# Resizing an epitaxy reactor: what similarity preserves and what it cannot

Multiply every length of a reactor by a factor $s>0$. Enlargement means $s>1$, reduction means $s<1$. Wall temperatures, inlet temperature, gas mixture and gravity stay fixed. Two quantities remain adjustable: the pressure $P$ and the inlet velocity $U$. The aim is to choose them so that the flow pattern is preserved, and then to find what happens to growth and to gas-phase reactions.

## 1. Premises

1. The flow is steady, laminar and slow compared with sound. Pressure differences inside the reactor are small compared with $P$, so the density follows from the uniform pressure $P$. Viscous heating, pressure work, reaction heat and absorption of radiation by the gas are omitted.
2. The gas is ideal, with fixed mean molar mass $M$. The aluminium and gallium precursors are dilute, so they do not alter its properties.
3. Viscosity $\mu$, thermal conductivity $\lambda$ and specific heat $c_p$ depend on temperature but not on pressure. Each precursor's diffusivity $D$ varies as $1/P$ at fixed temperature. These are the dilute-gas laws of kinetic theory.
4. The two reactors have the same boundary conditions in scaled form: inlet profile, outlet conditions and wall temperatures. Gas does not slip at the walls, and the velocity caused by deposition is omitted.
5. Where several steady flows exist, corresponding ones are compared.

Subscript 0 marks inlet values. The inlet density and molar concentration are

$$\rho_0=\frac{PM}{RT_0},\qquad c_0=\frac{P}{RT_0}.$$

**Pause and predict.** If the pressure doubles at fixed temperature, what happens to the product $c_0D_0$?

The concentration doubles and the diffusivity halves, so $c_0D_0$ is unchanged. The same cancellation makes $\rho_0D_0$ independent of pressure. Both facts will be needed.

## 2. Find the numbers that control the flow

With $p'$ the pressure measured relative to the hydrostatic pressure of gas at density $\rho_0$, the balances of mass, momentum and heat are

$$\nabla\cdot(\rho\mathbf u)=0,$$

$$\rho\,\mathbf u\cdot\nabla\mathbf u=-\nabla p'+\nabla\cdot\boldsymbol\tau+(\rho-\rho_0)\mathbf g,$$

$$\rho c_p\,\mathbf u\cdot\nabla T=\nabla\cdot(\lambda\nabla T).$$

Here $\boldsymbol\tau$ is the Newtonian viscous stress with zero bulk viscosity. Measure lengths in $L$, velocities in $U$, density in $\rho_0$, temperature in $T_0$ and $p'$ in $\rho_0U^2$. Measure the material properties in their inlet values. Hats mark scaled quantities.

Dividing the momentum balance by $\rho_0U^2/L$ gives

$$\hat\rho\,\hat{\mathbf u}\cdot\hat\nabla\hat{\mathbf u}=-\hat\nabla\hat p+\frac1{\mathrm{Re}}\hat\nabla\cdot\hat{\boldsymbol\tau}+\frac{gL}{U^2}(\hat\rho-1)\hat{\mathbf g},\qquad \mathrm{Re}=\frac{\rho_0UL}{\mu_0}.$$

Let $T_s$ be the susceptor temperature and $\varepsilon=(T_s-T_0)/T_0$. Since an ideal gas has thermal expansion coefficient $1/T_0$ at the inlet, the Grashof number is

$$\mathrm{Gr}=\frac{g\varepsilon\rho_0^2L^3}{\mu_0^2},\qquad\text{so}\qquad \frac{gL}{U^2}=\frac{\mathrm{Gr}}{\varepsilon\,\mathrm{Re}^2}.$$

The heat balance becomes

$$\hat\rho\hat c_p\,\hat{\mathbf u}\cdot\hat\nabla\hat T=\frac1{\mathrm{Re\,Pr}}\hat\nabla\cdot(\hat\lambda\hat\nabla\hat T),\qquad \mathrm{Pr}=\frac{\mu_0c_{p0}}{\lambda_0}.$$

Premise 3 fixes $\mathrm{Pr}$, and fixed temperatures fix $\varepsilon$ and the relation $\hat\rho=1/\hat T$. Therefore, if $\mathrm{Re}$ and $\mathrm{Gr}$ are also fixed, the scaled equations and boundary conditions are identical. The scaled velocity and temperature fields then coincide.

## 3. Choose the pressure and velocity

**Pause and predict.** Which number should be used first, given that one of them does not contain $U$?

Use the Grashof number. At fixed temperatures, mixture and gravity, $\mathrm{Gr}\propto P^2L^3$. Denoting the resized reactor by a prime,

$$\left(\frac{P'}P\right)^2s^3=1\quad\Longrightarrow\quad \boxed{\frac{P'}P=s^{-3/2}}.$$

Next, $\mathrm{Re}\propto PUL$. Keeping it fixed requires

$$\frac{U'}U=\frac{P}{P'}\frac1s=s^{3/2}s^{-1}\quad\Longrightarrow\quad\boxed{\frac{U'}U=s^{1/2}}.$$

There is no remaining freedom: the two conditions have determined both operating variables.

The slow-flow premise can be followed too. The ratio of dynamic pressure to total pressure is proportional to $\rho_0U^2/P$, hence to $U^2$, and scales as $s$. The ratio $\rho_0gL/P$ also scales as $s$. Both decrease on reduction.

## 4. Follow the precursor to the wafer

Let $x$ be the mole fraction of one precursor and $k(T)$ the rate constant of its first-order loss in the gas. Its balance is

$$c\,\mathbf u\cdot\nabla x=\nabla\cdot\left[cD(\nabla x+\alpha x\nabla\ln T)\right]-kcx.$$

The coefficient $\alpha$ describes thermal diffusion and is taken to depend on temperature but not on pressure. Dividing by $c_0U/L$ gives

$$\hat c\,\hat{\mathbf u}\cdot\hat\nabla x=\frac1{\mathrm{Re\,Sc}}\hat\nabla\cdot\left[\widehat{cD}(\hat\nabla x+\alpha x\hat\nabla\ln\hat T)\right]-\mathrm{Da}\,\hat k\hat cx,$$

$$\mathrm{Sc}=\frac{\mu_0}{\rho_0D_0},\qquad \mathrm{Da}=\frac{k_0L}{U}.$$

The Schmidt number $\mathrm{Sc}$ is fixed because $\rho_0D_0$ is independent of pressure.

First set $k=0$. Transport-limited growth means $x=0$ at the growing surface. At the inlet $x=x_{\rm in}$, and the other walls pass no precursor. The scaled field $x/x_{\rm in}$ is then the same in both reactors. With $n$ pointing from the surface into the gas, the molar flux towards the surface is

$$J=cD\left.\frac{\partial x}{\partial n}\right|_{\rm surface}=\frac{c_0D_0x_{\rm in}}L\,\mathrm{Sh},$$

where the Sherwood number $\mathrm{Sh}$ is the scaled gradient at the surface, including the factor $\widehat{cD}$. The thermal-diffusion term vanishes there because $x=0$.

**Pause and predict.** The diffusivity changes with pressure. Does that alter the flux in addition to the change of length?

It does not, because the flux contains $c_0D_0$, not $D_0$ alone. At fixed inlet mole fraction,

$$\boxed{\frac{J'}J=\frac1s}.$$

Let each precursor molecule supply one metal atom and let every metal atom arriving at the surface enter the crystal. The AlGaAs growth rate is $G=V_m(J_{\rm Al}+J_{\rm Ga})$, where $V_m$ is the crystal volume per mole of metal atoms. Both fluxes change by $1/s$, so the aluminium fraction

$$\chi=\frac{J_{\rm Al}}{J_{\rm Al}+J_{\rm Ga}}$$

is preserved and $G'/G=1/s$.

A material balance confirms the result. The precursor feed is proportional to $c_0UL^2x_{\rm in}$ and scales as $s^{-3/2}s^{1/2}s^2=s$. The amount deposited per unit time is proportional to $JL^2$ and also scales as $s$. The deposited fraction of the feed is therefore unchanged.

## 5. Find the chemical limit of similarity

Now restore the gas-phase loss. For a pressure-independent $k$,

$$\boxed{\frac{\mathrm{Da}'}{\mathrm{Da}}=\frac{s}{s^{1/2}}=s^{1/2}}.$$

**Pause and predict.** Could another choice of pressure and velocity preserve $\mathrm{Re}$, $\mathrm{Gr}$ and $\mathrm{Da}$ together?

Combine the three numbers so that both operating variables cancel:

$$\frac{\mathrm{Da}^2\,\mathrm{Re}^2}{\mathrm{Gr}}=\frac{k_0^2L^2}{U^2}\,\frac{U^2}{g\varepsilon L}=\frac{k_0^2L}{g\varepsilon}.$$

At fixed temperatures and gravity, the right side is proportional to $L$. For $k_0>0$ and $s\ne1$, no pressure or velocity can preserve all three numbers.

The order of the reaction matters. Suppose the precursor is lost by reaction with a partner of fixed mole fraction $y$, with pressure-independent second-order constant $k_2$. The effective first-order constant is $k_2c_0y$, which is proportional to $P$. Hence

$$\mathrm{Da}_2=\frac{k_2c_0yL}{U}\propto s^{-3/2}s^{1/2}=s^{-1}.$$

Reduction weakens the first-order loss but strengthens this second-order loss.

A finite surface rate sets another limit. If the surface consumes the flux $k_scx$ with pressure-independent $k_s$, scaling the surface condition gives $\mathrm{Da}_s=k_sL/D_0$. Since $D_0\propto s^{3/2}$, this number scales as $s^{-1/2}$. Transport-limited growth is the limit $\mathrm{Da}_s\to\infty$, so reduction moves towards that limit and enlargement moves away from it.

## 6. See how gas-phase loss changes the growth law

Take a solvable model: a stagnant, isothermal layer of thickness $\delta$, where $\delta$ is a fixed fraction of $L$. The mole fraction is $x_{\rm in}$ at its top and zero at the wafer. With $\eta=y/\delta$, where $y$ now denotes height above the wafer,

$$\frac{d^2x}{d\eta^2}=\Lambda x,\qquad \Lambda=\frac{k\delta^2}{D}.$$

The solution satisfying both boundary conditions is

$$x=x_{\rm in}\frac{\sinh(\sqrt\Lambda\,\eta)}{\sinh\sqrt\Lambda}.$$

Differentiation at $\eta=0$ gives

$$J=\frac{cDx_{\rm in}}\delta W(\Lambda),\qquad W(\Lambda)=\frac{\sqrt\Lambda}{\sinh\sqrt\Lambda},\qquad W(0)=1.$$

**Pause and predict.** Does $\Lambda$ scale like $\mathrm{Da}$, although it contains diffusivity instead of velocity?

It does: $\Lambda'/\Lambda=s^2/s^{3/2}=s^{1/2}$. Therefore

$$\frac{J'}J=\frac1s\,\frac{W(s^{1/2}\Lambda)}{W(\Lambda)}.$$

To find the direction of the correction, write

$$\frac1{W(\Lambda)}=\int_0^1\cosh(\sqrt\Lambda\,t)\,dt.$$

The integral increases with $\Lambda$, so $W$ decreases. With first-order loss, reduction raises the flux by more than $1/s$.

If aluminium precursor is lost and gallium precursor is not, the composition changes as well. Define $\omega=W(s^{1/2}\Lambda)/W(\Lambda)$ for aluminium. The new fluxes are proportional to $\chi\omega$ and $1-\chi$, giving

$$\chi'=\frac{\chi\omega}{1-\chi+\chi\omega},\qquad \frac{G'}G=\frac{1-\chi+\chi\omega}{s}.$$

The second formula takes $V_m$ to be the same for both compositions.

## 7. Numerical illustration: an AlGaAs reactor at half size

Set $s=1/2$. The original model reactor has a channel height of 20 mm, a pressure of 10000 Pa and an inlet velocity of 0.5 m/s. Its inlet is at 300 K and its susceptor at 1000 K. It grows AlGaAs at 0.5 nm/s with aluminium fraction 0.30. The model gas has an assumed mean molecular mass of 2 amu and an assumed inlet viscosity of 10⁻⁵ Pa s. Gravity is 9.81 m/s².

**Pause and predict.** Which way must the pressure, velocity and growth rate move?

| Quantity | Original | Half size |
|---|---:|---:|
| Channel height (mm) | 20 | 10 |
| Pressure (Pa) | 10000 | 2.83 × 10⁴ |
| Inlet velocity (m/s) | 0.5 | 0.354 |
| Reynolds number | 8.02 | 8.02 |
| Grashof number | 118 | 118 |
| Growth rate without gas-phase loss (nm/s) | 0.5 | 1 |

The first-order Damköhler number is multiplied by 0.707. To see its effect, use the stagnant-layer model with an assumed $\Lambda=$ 1 for aluminium precursor in the original reactor and no gallium loss. Keep the stated original growth rate and composition as the starting point. At half size, $\Lambda$ becomes 0.707, the growth rate becomes 1.01 nm/s and the aluminium fraction becomes 0.310.

The flow numbers have been preserved, but the alloy composition has not. In this model, restoring the original aluminium fraction at unchanged gallium feed requires multiplying the aluminium inlet mole fraction by $1/\omega=$ 0.955.

The plot below shows the aluminium fraction $\chi'$ against the scale factor $s$ for three values of $\Lambda$ in the original reactor, with its aluminium fraction fixed at 0.30, unchanged inlet mole fractions and no gallium loss. Reduction enriches the crystal in aluminium and enlargement depletes it. The shift is stronger for larger $\Lambda$.

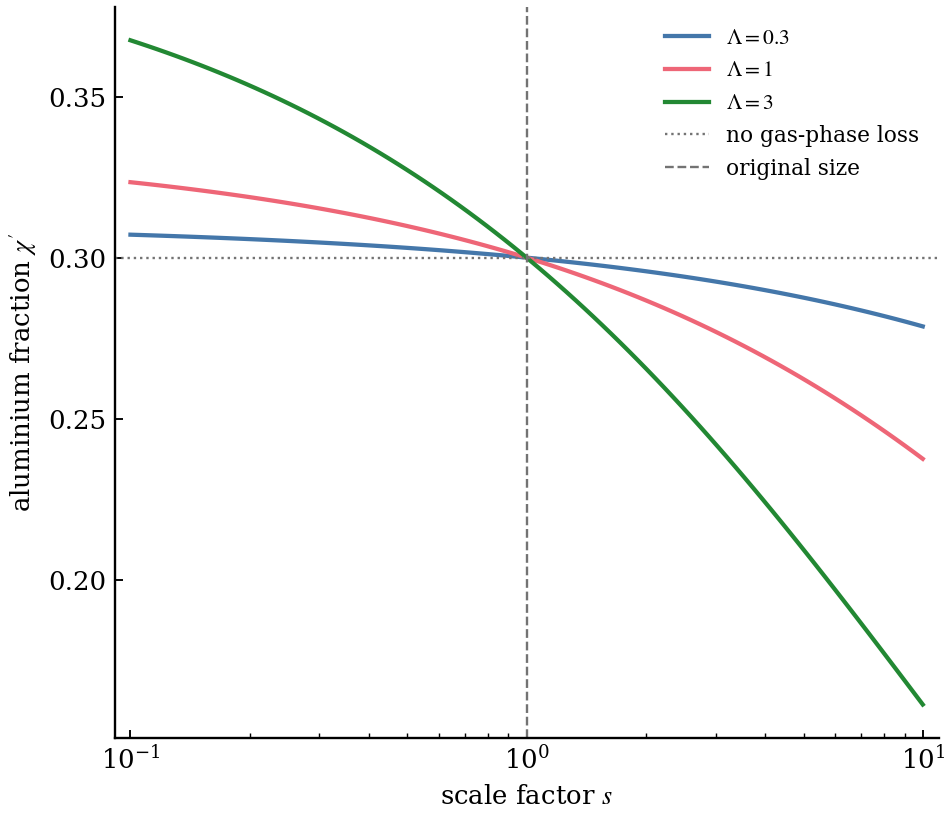

